## Which way does the F/C ratio move?

**Lecturer.** A plasma for etching silicon dioxide is fed with CF₄ and H₂, and the H₂ mole fraction is $f_0=$ 0.40. Make one change at a time, each from this baseline:

- **A.** The H₂ mole fraction rises to $f_1=$ 0.44.
- **B.** Argon is added until it makes up a fraction 0.20 of all feed molecules. The CF₄ and H₂ flows stay the same.
- **C.** A fraction $s=$ 0.05 of the CF₄ molecules is replaced by CHF₃. The number of H₂ molecules per carbon atom stays the same.
- **D.** O₂ is added, $q=$ 0.05 molecules per CF₄ molecule. The CF₄ and H₂ flows stay the same.
- **E.** The wafer gives up $w=$ 0.05 silicon atoms per CF₄ molecule fed, in one run from SiO₂ and in another from bare silicon. The baseline wafer gives up none.

Predict the sign and size of the change in the effective F/C ratio. Which changes carry the feed across the polymerisation boundary?

**Student.** What is "effective" supposed to mean? CF₄ has four fluorine atoms per carbon, and hydrogen doesn't change that.

**Lecturer.** It doesn't change the total, but it changes what is left. The premise is that every H atom removes one F atom as HF. The effective ratio $\rho$ is the number of F atoms left over, divided by the number of C atoms left over. It is a count of atoms supplied, not a ratio of radical densities.

A molecule CHₓF_y brings $y$ fluorine atoms and loses $x$ of them, so for $y\ge x$

$$\rho(\mathrm{CH}_x\mathrm{F}_y)=y-x .$$

This gives 4 for CF₄ and 2 for CHF₃.

**Student.** Then the baseline is easy. Each feed molecule brings on average 0.80 H atoms, so can't I subtract that from 4?

**Lecturer.** The 4 is counted per carbon atom, and your hydrogen is counted per feed molecule. Per feed molecule there are $4(1-f)$ fluorine atoms, $2f$ hydrogen atoms and $1-f$ carbon atoms. Hence

$$\rho(f)=\frac{4(1-f)-2f}{1-f}=4-\frac{2f}{1-f}.$$

The count needs at least as many F atoms as H atoms, $2f\le 4(1-f)$, so $f\le 2/3$. At $f=1/2$ the ratio is 2. At the baseline it is $\rho_0=$ 2.667.

**Student.** And the boundary? Is it at 2, since a chain of CF₂ units has that composition?

**Lecturer.** Counting HF molecules fixes $\rho$, but it says nothing about where film growth begins. That needs a separate parameter. In our model a fluorocarbon film grows when $\rho$ is below an assumed boundary $\rho_b=$ 2.5, and no film grows when $\rho$ is above it. We hold $\rho_b$ fixed through all the changes. Solving $\rho(f)=\rho_b$ gives

$$f_b=\frac{4-\rho_b}{6-\rho_b},$$

which is 0.429. The baseline lies on the film-free side.

### Change A: more hydrogen

**Student.** More H, less F, so $\rho$ falls. The mole fraction rises by 0.04, which is 0.08 more H atoms per feed molecule. I'd say $\rho$ falls by that much.

**Lecturer.** The sign is right. For the size, notice that the added H₂ takes the place of CF₄. There is more hydrogen and also less carbon to share it, so the drop per carbon atom must exceed your figure. The slope shows by how much:

$$\frac{d\rho}{df}=-\frac{2}{(1-f)^2}.$$

At the baseline this is -5.56 per unit of mole fraction. Multiplied by the step, it predicts a drop of 0.222.

**Student.** Is that the answer, then?

**Lecturer.** It is the first-order estimate. The slope steepens as $f$ grows, so the full drop is larger. Subtracting the two values of $\rho$ gives

$$\rho(f_1)-\rho(f_0)=-\frac{2(f_1-f_0)}{(1-f_0)(1-f_1)} .$$

The drop is 0.238, and the new ratio is 2.429. That is below $\rho_b$, so change A starts film growth in the model.

### Change B: argon

**Student.** Here I have you. With argon present, H₂ makes up only 0.32 of the feed. I put that into your formula and get 3.059. Argon raises the ratio.

**Lecturer.** Ask what the formula takes the rest of the feed to be.

**Student.** CF₄. It has $1-f$ for the carbon.

**Lecturer.** And now part of the rest is argon, which brings no carbon. So $f$ has to be the share of H₂ in the CF₄ and H₂ together. Reason from the atoms: argon supplies no F, H or C, and we take it to bind none. The prediction is no change at all.

For the calculation, let argon be a fraction $a$ of all molecules. Every count acquires the same factor $1-a$:

$$\rho=\frac{4(1-a)(1-f)-2(1-a)f}{(1-a)(1-f)}=4-\frac{2f}{1-f}.$$

The factor cancels, and $\rho$ stays at 2.667.

### Change C: some CHF₃ for CF₄

**Student.** CHF₃ has one fluorine atom fewer than CF₄. So $\rho$ falls by one for each molecule swapped, averaged over the carbon atoms. That makes 0.05.

**Lecturer.** You've counted the fluorine that is missing. What does the molecule carry in its place?

**Student.** A hydrogen atom, which removes another fluorine. So it's two per swap.

**Lecturer.** Yes, and this agrees with the values 4 and 2 for the pure gases. The carbon count doesn't change, so the response is linear in $s$:

$$\rho=\rho_0-2s .$$

The drop is 0.100, and the ratio becomes 2.567. It is still above the boundary. Setting $\rho=\rho_b$ shows that the crossing comes at $s=(\rho_0-\rho_b)/2$, which is 0.083.

### Change D: oxygen

**Student.** Oxygen brings no fluorine and, by your rule, removes none. By the argon argument nothing should happen.

**Lecturer.** The argon argument needed a gas that binds none of the counted atoms. For oxygen we add a different premise: every O atom removes one C atom as CO, and none binds hydrogen. The numerator of $\rho$ stays and the denominator shrinks.

**Student.** So $\rho$ rises. Each O₂ takes two carbon atoms, so a fraction 0.10 of the carbon goes. Does $\rho$ rise by that same fraction?

**Lecturer.** By more, because you divide by what remains. For $2q<1$,

$$\rho=\frac{\rho_0}{1-2q},\qquad \frac{\rho-\rho_0}{\rho_0}=\frac{2q}{1-2q}.$$

The relative rise is 0.111. In absolute terms $\rho$ rises by 0.296, to 2.963, away from the boundary.

### Change E: the wafer takes part

**Student.** Etching uses up fluorine. Whether the silicon comes from oxide or from bare silicon, it leaves as SiF₄ and takes four F atoms. The ratio falls equally in both runs.

**Lecturer.** We do take SiF₄ as the silicon product in both runs. But where does the oxygen of the oxide go?

**Student.** By the rule from change D it leaves as CO. So each SiO₂ unit also takes two carbon atoms. Now the numerator and the denominator both shrink, and I can't tell the sign.

**Lecturer.** Compare the proportions. The oxide withdraws four F atoms for every two C atoms, a ratio of 2. The baseline stock has a ratio above 2. Withdraw material that is poorer in fluorine than the stock, and the remainder becomes richer. So $\rho$ rises over oxide. Bare silicon withdraws fluorine alone, so there $\rho$ falls. The signs are opposite.

**Student.** I'd like to see that in the algebra.

**Lecturer.** Per CF₄ molecule fed, with $2w<1$ and $4w\le\rho_0$,

$$\rho_{\mathrm{SiO_2}}=\frac{\rho_0-4w}{1-2w},\qquad \rho_{\mathrm{Si}}=\rho_0-4w .$$

Subtracting $\rho_0$ from the first gives

$$\rho_{\mathrm{SiO_2}}-\rho_0=\frac{2w(\rho_0-2)}{1-2w}.$$

Over oxide the ratio rises by 0.074, to 2.741. Over silicon it falls by 0.200, to 2.467, which is below the boundary. With the same feed and the same silicon loss, the model grows a film in the silicon run and none in the oxide run.

**Student.** The factor $\rho_0-2$ could change sign, though.

**Lecturer.** It vanishes at $\rho_0=2$, which is the feed with $f=1/2$. There, oxide removal leaves the ratio unchanged. With more hydrogen than that, oxide removal lowers it.

The effective ratio $\rho$ is plotted here against the amount $s$, $q$ or $w$ for changes C, D and E, each made alone from the baseline feed with $f_0=$ 0.40 and with the assumed boundary held at $\rho_b=$ 2.5. Added oxygen and oxide removal raise the ratio, while CHF₃ and bare silicon lower it. Both falling lines cross the boundary, silicon already at $w=$ 0.042 and CHF₃ only at $s=$ 0.083.

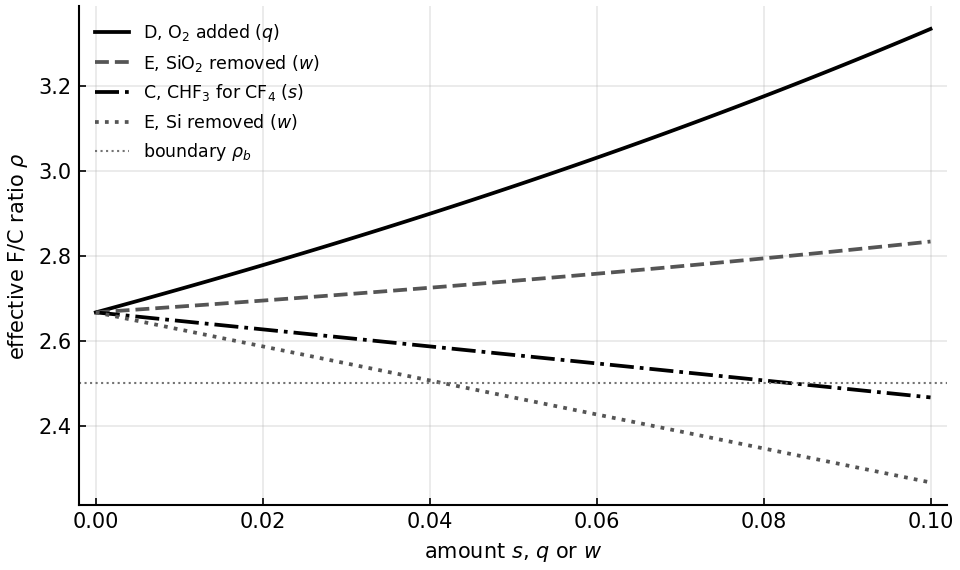

### The answers together

| Change | Effect on $\rho$ | New $\rho$ | Film in the model? |
|---|---:|---:|---|
| A. More H₂ | −0.238 | 2.429 | yes |
| B. Argon added | 0 | 2.667 | no |
| C. Some CHF₃ for CF₄ | −0.100 | 2.567 | no |
| D. O₂ added | +0.296 | 2.963 | no |
| E. SiO₂ removed | +0.074 | 2.741 | no |
| E. Si removed | −0.200 | 2.467 | yes |

**Student.** A and D pull in opposite directions. If I have made change A, can I undo it with oxygen?

**Lecturer.** You can restore the ratio. Predict first: must the oxygen remove as many carbon atoms as the extra hydrogen removed fluorine atoms?

**Student.** No. What has to match is the ratio, so the carbon must shrink by the same factor as the fluorine left per carbon atom.

**Lecturer.** Then set $\rho(f_1)/(1-2q)=\rho_0$ and solve:

$$q=\frac12\left(1-\frac{\rho(f_1)}{\rho_0}\right).$$

This is 0.0446 O₂ molecules per CF₄ molecule. It brings $\rho$ back to 2.667, on the film-free side of the assumed boundary, with less free fluorine and less free carbon per CF₄ molecule than at the baseline.